# Oxygen radicals between a bare Si wafer and a nitride-coated wafer

## The model and its conventions

Two coaxial wafers of radius $R$ face each other across a gap $s$. The bare Si face lies at $z=0$ and the nitride face at $z=s$. Atomic oxygen of number density $n(r,z)$ enters at the rim and diffuses inward.

The premises are:

- steady state, axial symmetry, no gas flow, and neither loss nor production of O in the gas;
- Fick's law with a uniform diffusivity $D$;
- a flux $k_1n$ into the Si face and $k_2n$ into the nitride face, with constant $k_1,k_2>0$;
- a rim density $n(R,z)=n_0$, the same at every height.

The diffusion equation and the face conditions are therefore

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2n}{\partial z^2}=0,$$

$$D\,\partial_zn\big|_{0}=k_1n(r,0),\qquad -D\,\partial_zn\big|_{s}=k_2n(r,s).$$

The model stack has $R=$ 50 mm and $s=$ 20 mm. Its assumed parameters are $D=$ 0.12 m²/s, $k_1=$ 12 m/s and $k_2=$ 1.2 m/s. All numerical results below belong to this model.

The quantity sought is the centre-to-edge ratio of the gap-mean density,

$$U=\frac{\bar n(0)}{\bar n(R)},\qquad \bar n(r)=\frac1s\int_0^s n(r,z)\,dz .$$

## An attempt that is wrong

**This section contains an error and ends in a wrong answer.**

**Step 1.** Integrate the diffusion equation over the gap and insert the face conditions:

$$Ds\,\frac1r\frac{d}{dr}\left(r\frac{d\bar n}{dr}\right)=k_1n(r,0)+k_2n(r,s).$$

**Step 2.** Replace both face densities by the mean density. With the averaged loss velocity $\bar k=(k_1+k_2)/2$, the right-hand side becomes $2\bar k\,\bar n$.

**Step 3.** The solution that is finite on the axis is

$$\frac{\bar n(r)}{\bar n(R)}=\frac{I_0(r/l)}{I_0(R/l)},\qquad l=\sqrt{\frac{Ds}{2\bar k}} .$$

**Step 4.** Here $\bar k=$ 6.60 m/s and $l=$ 13.5 mm, so $R/l=$ 3.71. Since $I_0(0)=1$, the attempt gives

$$U_{\text{wrong}}=\frac1{I_0(R/l)}=$$ 0.114.

> **Pause and predict.** One of the first three steps needs a premise that is missing from the list. Which one is it?

## The symptom

Test the answer against the Si face condition. It requires the slope $\partial_zn=k_1n/D$ at $z=0$. Extended across the gap, this slope would change the density by

$$s\,\frac{k_1n}{D}=b_1n,\qquad b_1=\frac{k_1s}{D}.$$

In the model $b_1=$ 2.0. The extrapolated change is thus 2.0 times the face density itself, whereas the attempt took the density to be the same at every height. The two statements contradict each other.

## The faulty line

Step 1 is an identity under the stated premises. Step 3 correctly solves the equation it is given. The faulty line is Step 2:

$$k_1n(r,0)+k_2n(r,s)\;\longrightarrow\;(k_1+k_2)\,\bar n(r).$$

It is justified when both $b_1$ and $b_2=k_2s/D$ are small. A small $s/R$ does not make them small, because $R$ appears in neither number. Averaging the two velocities is harmless in itself: when both face densities equal $\bar n$, the sum $k_1+k_2$ is what enters.

## The mended derivation

Keep the height dependence. Let $\zeta=z/s$ and try a product $I_0(xr/s)\,Z(\zeta)$. The radial factor contributes $x^2/s^2$ times the product, so the diffusion equation leaves $Z''=-x^2Z$.

> **Pause and predict.** Which combination of $\cos x\zeta$ and $\sin x\zeta$ satisfies the condition on the Si face?

That condition reads $Z'(0)=b_1Z(0)$. Normalised to $Z(0)=1$, the solution is

$$Z(\zeta)=\cos x\zeta+\frac{b_1}{x}\sin x\zeta .$$

The nitride face requires $Z'(1)+b_2Z(1)=0$. Inserting $Z$ and multiplying by $-x$ gives

$$(x^2-b_1b_2)\sin x=x(b_1+b_2)\cos x .$$

At a root $\sin x\neq0$, because $\sin x=0$ with $x>0$ would leave a nonzero right-hand side. Division gives

$$\cot x=\frac{x-b_1b_2/x}{b_1+b_2}.$$

Between neighbouring multiples of $\pi$, the left side falls from $+\infty$ to $-\infty$ while the right side rises. Each such interval therefore holds one root. Number the roots $x_1<x_2<\dots$, with $0<x_1<\pi$.

> **Pause and predict.** Is the decay length $l_1=s/x_1$ longer or shorter than the length $l$ of the wrong attempt?

The face conditions make this a Sturm–Liouville problem, whose lowest eigenvalue is the minimum

$$x_1^2=\min_Z\frac{\int_0^1Z'^2d\zeta+b_1Z(0)^2+b_2Z(1)^2}{\int_0^1Z^2d\zeta}.$$

The constant trial function $Z=1$ gives $b_1+b_2=s^2/l^2$. It is not an eigenfunction, since its slope at the Si face is zero instead of $b_1$. Hence $x_1^2<s^2/l^2$, and **$l_1$ is longer than $l$**.

### Matching the rim

The eigenfunctions $Z_j$ are orthogonal and complete on $0<\zeta<1$. Projecting the uniform rim density on them gives

$$\frac{n(r,z)}{n_0}=\sum_{j\ge1}\frac{M_j}{N_j}\,Z_j(z/s)\,\frac{I_0(x_jr/s)}{I_0(x_jR/s)},$$

with $M_j=\int_0^1Z_j\,d\zeta$ and $N_j=\int_0^1Z_j^2\,d\zeta$. The integrals are

$$M_j=\frac{\sin x_j}{x_j}+\frac{b_1(1-\cos x_j)}{x_j^2},$$

$$N_j=\frac12\left(1+\frac{b_1^2}{x_j^2}\right)+\left(1-\frac{b_1^2}{x_j^2}\right)\frac{\sin2x_j}{4x_j}+\frac{b_1\sin^2x_j}{x_j^2}.$$

> **Pause and predict.** The sum contains one factor $M_j$. What happens to it when the density is averaged over the gap?

Averaging $Z_j$ supplies a second factor $M_j$. At the centre, the mended result is

$$\boxed{U=\sum_{j\ge1}\frac{w_j}{I_0(x_jR/s)},\qquad w_j=\frac{M_j^2}{N_j}}$$

Parseval's theorem for the constant function gives $\sum_jw_j=1$. Since $I_0$ increases with its argument, the terms beyond the first obey

$$0\le U-\frac{w_1}{I_0(x_1R/s)}\le\frac{1-w_1}{I_0(x_2R/s)} .$$

## The size of the error

For the model, $b_1=$ 2.0 and $b_2=$ 0.20. The first root is $x_1=$ 1.197, with weight $w_1=$ 0.9710. The first term gives $U=$ 0.200, and all later terms together add at most 2.1 × 10⁻⁵.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Radial decay length / mm | 13.5 | 16.7 |
| Centre-to-edge ratio $U$ | 0.114 | 0.200 |

The wrong attempt puts $U$ too low by 43 % of the mended value.

> **Pause and predict.** Do the two faces receive the same radical density at the centre?

In the first mode their densities have the ratio

$$\frac{n(0,s)}{n(0,0)}=Z_1(1)=$$ 1.92.

Relative to $n_0$, the first-mode density at the centre is 0.120 on the Si face and 0.231 on the nitride face. The wrong attempt assigns 0.114 to both.

On the Si face two errors act in opposite directions. The wrong attempt omits the factor $M_1/N_1=$ 0.584, which lowers the density there. It also uses too short a decay length, which makes its own value too low. The difference on that face is therefore smaller than the difference in $U$, although the assumed flat profile is still wrong.

## When the short formula is recovered

Let $b_1$ and $b_2$ be small and of the same order. Then $x_1$ is small too, and $\tan x=x+x^3/3+\dots$ turns the root condition into

$$(x_1^2-b_1b_2)\left(1+\frac{x_1^2}{3}\right)=b_1+b_2+\dots$$

Through second order in the $b$'s,

$$x_1^2=b_1+b_2-\frac{b_1^2-b_1b_2+b_2^2}{3}.$$

The leading term gives $l_1=l$. The next term lowers $x_1R/s$ below $R/l$ by

$$\Delta=\frac Rl\,\frac{b_1^2-b_1b_2+b_2^2}{6(b_1+b_2)} .$$

The slope of $\ln I_0(u)$ is $I_1(u)/I_0(u)$, which lies between 0 and 1 for $u>0$. To this order, the resulting change in $\ln U$ is thus at most $\Delta$. The first mode is flat up to terms of order $b$, so $1-w_1$ is of order $b^2$.

The short formula consequently holds when **$b_1$, $b_2$ and $\Delta$ are all small**. In that limit

$$U\to\frac1{I_0(R/l)},$$

and uniformity is set by $R/l$ alone. For equal faces, $k_1=k_2=k$, the length is $l=\sqrt{Ds/(2k)}$. Outside the limit, $U$ depends on $R/s$, $b_1$ and $b_2$ separately.

In the model the expression for $\Delta$ evaluates to 1.02, which is not small.

## Two questions to finish

**1. The spacing is reduced at fixed $R$, $D$, $k_1$ and $k_2$. What happens to $\Delta$ and to $R/l$?**

Each $b$ is proportional to $s$, and $R/l$ is proportional to $s^{-1/2}$. Hence $\Delta$ falls as $s^{1/2}$. As $s\to0$, the numbers $b_1$, $b_2$ and $\Delta$ all tend to zero, and the short formula is recovered. At the same time $R/l$ grows, so the centre becomes more depleted relative to the rim.

**2. Both loss velocities grow without bound at fixed $D$ and $s$. What do the two decay lengths do?**

The short formula sends $l$ to zero. In the root condition, division by $b_1b_2$ leaves $\sin x=0$ in the limit, so $x_1\to\pi$ and

$$l_1\to\frac s\pi .$$

Diffusion to the faces then limits the loss, and the radial decay length stays finite.

Step 2 of the wrong attempt, which replaces both face densities by the mean density, is what separates the two decay lengths plotted here. Both loss velocities are multiplied by a common factor, starting from $k_1=$ 12 m/s and $k_2=$ 1.2 m/s at factor 1, with $D=$ 0.12 m²/s and $s=$ 20 mm held fixed. For small factors the curves merge; for large ones $l$ keeps falling, while $l_1$ levels off towards $s/\pi=$ 6.37 mm.

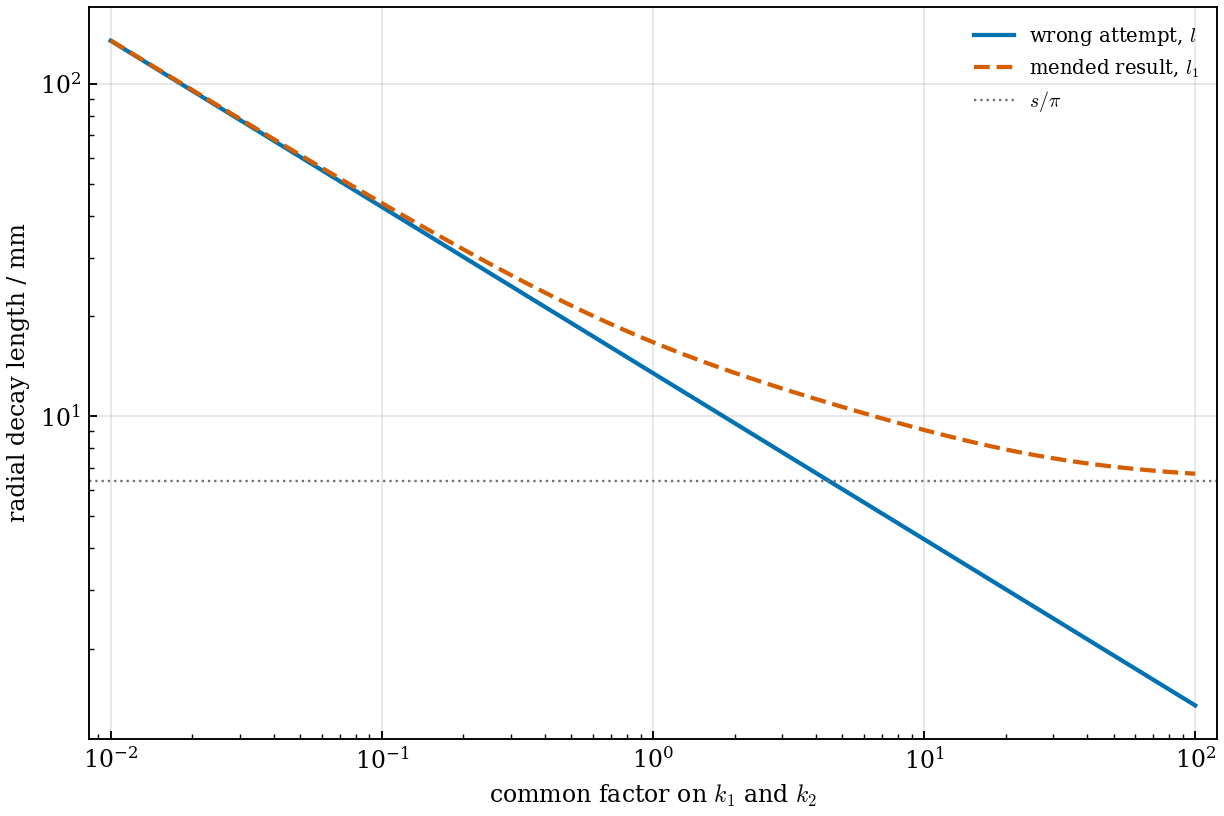

